HCl equivalence of chlorinated organic additives

Student: I want to replace dichloromethane, CH₂Cl₂, by HCl in a tube-cleaning cycle. I count two chlorine atoms, so I add two HCl. Is there more to derive?

Lecturer: Yes, the carbon, the hydrogen and the oxygen. Here is the claim. Let CxHyClz be a molecule with x carbon, y hydrogen and z chlorine atoms, x ≥ 1, z ≥ 1, y ≥ 0. At fixed temperature and pressure, adding one mole of it to an oxidising gas leads to the same equilibrium gas as

  adding z HCl, x CO₂ and (y − z)/2 H₂O, and removing x + (y − z)/4 O₂.

A negative amount of added water means water withdrawn from the feed.

Student: State the premises first.

Lecturer: There are four.

(1) The gas is an ideal mixture that reaches chemical equilibrium at temperature T and total pressure P, the same T and P for both feeds.
(2) It exchanges no atoms with the tube wall or with wafers, and no condensed phase forms.
(3) The background feed is o moles of O₂ and w moles of H₂O, with w ≥ 0. To it we add m > 0 moles of CxHyClz.
(4) Oxygen is in excess: o > m(x + y/4).

Student: The two feeds need not carry the same enthalpy. Doesn't that spoil the comparison?

Lecturer: Premise (1) fixes the final temperature. The furnace supplies or takes up whatever heat is needed to reach it, and that heat may differ between the feeds.

Student: Even so, the molecules start out different. Why should the final gas forget that?

Lecturer: Write nᵢ for the amount of species i, N = Σ nᵢ for the total amount, μᵢ° for the standard chemical potential at T, and p° for the standard pressure. The Gibbs energy of the ideal mixture is

  G = Σ nᵢ [μᵢ° + RT ln(nᵢP/(Np°))].

At fixed T and P, equilibrium is the minimum of G over all non-negative amounts that conserve the atoms. Let b = (b_C, b_H, b_Cl, b_O) be the moles of atoms in the feed. The feed enters the problem through b alone, because b sets which amounts are allowed, and G contains no record of the starting molecules. Two feeds with equal b therefore pose the same minimisation.

Student: The same problem could have two solutions, one for each feed.

Lecturer: Then we must prove that it has one. A minimum exists: every species contains atoms, so the allowed amounts are bounded, and G is continuous on this closed set if 0 ln 0 is taken as 0.

Next, no species that can be built from the elements present has zero amount at the minimum. To see this, put all carbon into CO₂, all chlorine into Cl₂ and all hydrogen into H₂O. The amounts are b_C, b_Cl/2 and b_H/2, and the oxygen left over makes

  (b_O − 2b_C − b_H/2)/2 = o − m(x + y/4)

moles of O₂, which is positive by premise (4).

Student: That gives four species. What about HCl, CO and the rest?

Lecturer: The element vectors of CO₂, Cl₂, H₂O and O₂ are linearly independent. So we can insert a small amount ε of every other species and restore the four element totals by changes of order ε in these four. For small enough ε all amounts are positive. If the feed has no hydrogen, we drop the hydrogen species and use the remaining three in the same way.

Now suppose a minimum had some nᵢ = 0. Move from it by a small fraction t towards the all-positive composition. Each missing species contributes a term proportional to t ln t, with a positive coefficient, to G/(RT). The other changes are at most of order t. Since ln t → −∞ as t → 0, G falls, which contradicts the minimum.

Student: So all amounts are positive. That still leaves room for two minima.

Lecturer: Take two minimising compositions n and n′ and set dᵢ = n′ᵢ − nᵢ, D = Σ dᵢ. Along the line nᵢ + t dᵢ, the part with μᵢ° and P is linear in t. The second derivative of the rest at any point of the line is

  d²G/dt² = RT [Σ dᵢ²/nᵢ − D²/N] = RT Σ nᵢ (dᵢ/nᵢ − D/N)² ≥ 0,

with nᵢ and N taken at that point. The second form follows by expanding the square and using Σ nᵢ = N and Σ dᵢ = D.

So G is convex on the line. It has the same minimum value at both ends, hence it is constant between them and the second derivative vanishes. At t = 0 this requires dᵢ/nᵢ = D/N for every i. Call this common ratio λ. Then n′ = (1 + λ)n, and the atom totals of n′ are (1 + λ)b. They must equal b, which is not zero, so λ = 0 and n′ = n. The equilibrium gas is unique.

Student: Good. Equal atoms, equal T and P, equal gas. Now where do the coefficients come from?

Lecturer: Replace one mole of CxHyClz by α CO₂ + β HCl + γ H₂O + δ O₂, where a negative coefficient means removal. Conserve each element:

  carbon:   α = x
  chlorine:  β = z
  hydrogen:  β + 2γ = y, so γ = (y − z)/2
  oxygen:   2α + γ + 2δ = 0, so δ = −x − (y − z)/4

The equations are solved one after another, so the coefficients are unique for these four gases. Written as a reaction,

  CxHyClz + [x + (y − z)/4] O₂ → x CO₂ + z HCl + [(y − z)/2] H₂O.

This proves the claim whenever the replacement feed has no negative amounts.

Student: That is my worry. You remove O₂, and perhaps water. Can you remove more than there is?

Lecturer: Not for O₂. The replacement feed keeps o − m[x + (y − z)/4] moles of it, and premise (4) makes this larger than mz/4, which is positive. Water is different. Its amount in the replacement feed is w + m(y − z)/2. If z > y, this is non-negative when w ≥ m(z − y)/2. In a drier background the HCl recipe cannot be mixed as written.

Student: Then does the equivalence fail for C₂HCl₃ in dry oxygen?

Lecturer: The recipe needs another ingredient. The two sides of

  2 HCl + ½ O₂ ⇌ H₂O + Cl₂

contain the same atoms. In the bookkeeping of feeds, withdrawing one H₂O is therefore the same as adding one Cl₂ and withdrawing two HCl and ½ O₂. Do this (z − y)/2 times. The water term cancels, the HCl coefficient becomes z − (z − y) = y, and the O₂ removal becomes

  x + (y − z)/4 + (z − y)/4 = x.

So for z > y the replacement can be written as

  adding x CO₂, y HCl and (z − y)/2 Cl₂, and removing x O₂.

For C₂HCl₃ this gives 2 CO₂ + HCl + Cl₂ with 2 O₂ removed. With enough steam in the feed, the first recipe gives 2 CO₂ + 3 HCl with one H₂O and 3/2 O₂ removed. Both recipes have the atoms of C₂HCl₃, so where both can be mixed they lead to the same equilibrium gas.

Student: So Cl₂ appears in the tube when the water term is negative, and otherwise there is none?

Lecturer: No. The recipes describe feeds. The final Cl₂ follows from the minimum of G, and there every species that the elements allow has a positive amount. Your dichloromethane shows it, because its water term is zero.

Student: Let me do that one. With x = 1, y = 2 and z = 2, the water term is 0 and the O₂ removed is 1:

  CH₂Cl₂ + O₂ → CO₂ + 2 HCl.

So one mole of CH₂Cl₂ stands for two moles of HCl. May I leave out the CO₂ and keep the O₂?

Lecturer: Then the carbon total differs from that of the original feed. Compositions with different atom totals are different, so the equilibrium gas is not the same.

Student: Give me numbers for a cleaning cycle, including the Cl₂.

Lecturer: Let the cycle pass o = 10 mol of dry O₂ and m = 0.1 mol of CH₂Cl₂, at P = p°. Premise (4) asks for o/m > 3/2, which holds. The replacement feed is

  HCl: 0.200 mol
  CO₂: 0.1 mol
  O₂: 9.90 mol
  H₂O: none

HCl makes up 1.96 % of this feed by amount.

For the final gas, take a model with the five species CO₂, HCl, H₂O, Cl₂ and O₂. Its remaining freedom is the reaction 2 HCl + ½ O₂ ⇌ H₂O + Cl₂. Let its equilibrium constant at the tube temperature have the assumed value K = 0.1. Let u be the fraction of the chlorine atoms that ends up in Cl₂. Atom conservation gives

  n(Cl₂) = n(H₂O) = mu
  n(HCl) = 2(1 − u)m
  n(CO₂) = m
  n(O₂) = o − m − mu/2
  N = o + m(2 − u/2).

Setting the derivative of G along the reaction to zero gives the law of mass action,

  K = n(H₂O) n(Cl₂) / [n(HCl)² n(O₂)^½] · (Np°/P)^½.

The exponent ½ arises because the coefficients of the reaction sum to 2 + ½ on the left and to 1 + 1 on the right. Inserting the amounts,

  K = u²/[4(1 − u)²] · {[o + m(2 − u/2)]p° / [(o − m − mu/2)P]}^½.

Student: Does this have one solution?

Lecturer: Yes. Between u = 0 and u = 1 the first factor rises from 0 without bound. The second is positive and rises too, because the same amount mu/2 is subtracted from a larger numerator and a smaller denominator. The solution is u = 0.386, and the model's final gas contains

  HCl: 0.123 mol
  Cl₂: 0.0386 mol
  H₂O: 0.0386 mol
  CO₂: 0.1 mol
  O₂: 9.881 mol

The plot below shows how u depends on the equilibrium constant K, with o = 10 mol, m = 0.1 mol and P = p° held fixed. The share of chlorine in Cl₂ rises steadily with K, although the feed recipe for CH₂Cl₂ contains no Cl₂ at all. At the assumed K, marked by the vertical line, most of the chlorine is still in HCl.

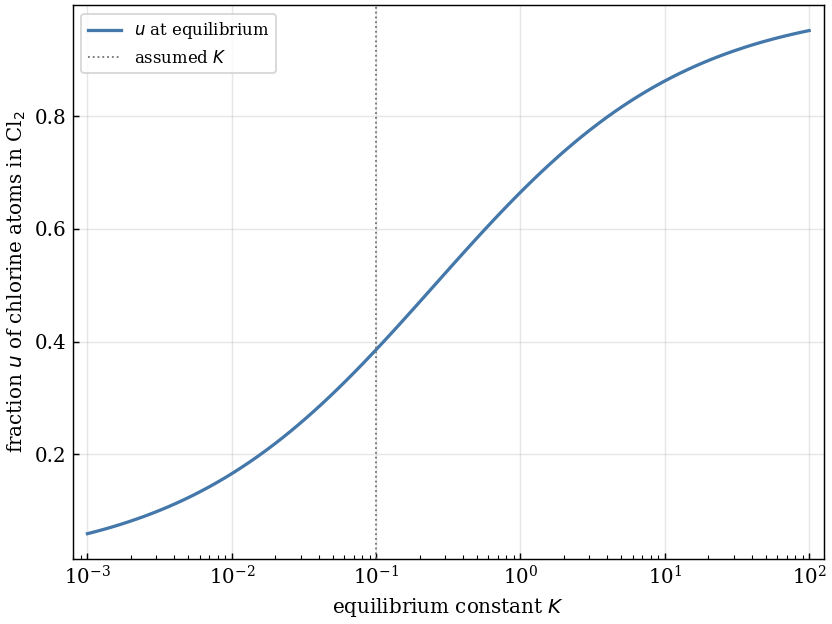

Student: I can test the equivalence. I burn the CH₂Cl₂ on paper to CO₂ + H₂O + Cl₂, using 3/2 O₂, and let the reaction run backwards by v moles per mole of additive. Then n(Cl₂) = n(H₂O) = m(1 − v), n(HCl) = 2vm and n(O₂) = o − m(3 − v)/2. Mass action gives v = 0.614, so the fraction of chlorine in Cl₂ is 1 − v = 0.386.

Lecturer: That is the value of u found from the HCl feed. The 0.1 mol of CH₂Cl₂ is equivalent to 0.200 mol of HCl plus 0.1 mol of CO₂, with 0.1 mol of O₂ removed, and both feeds end as the gas listed above.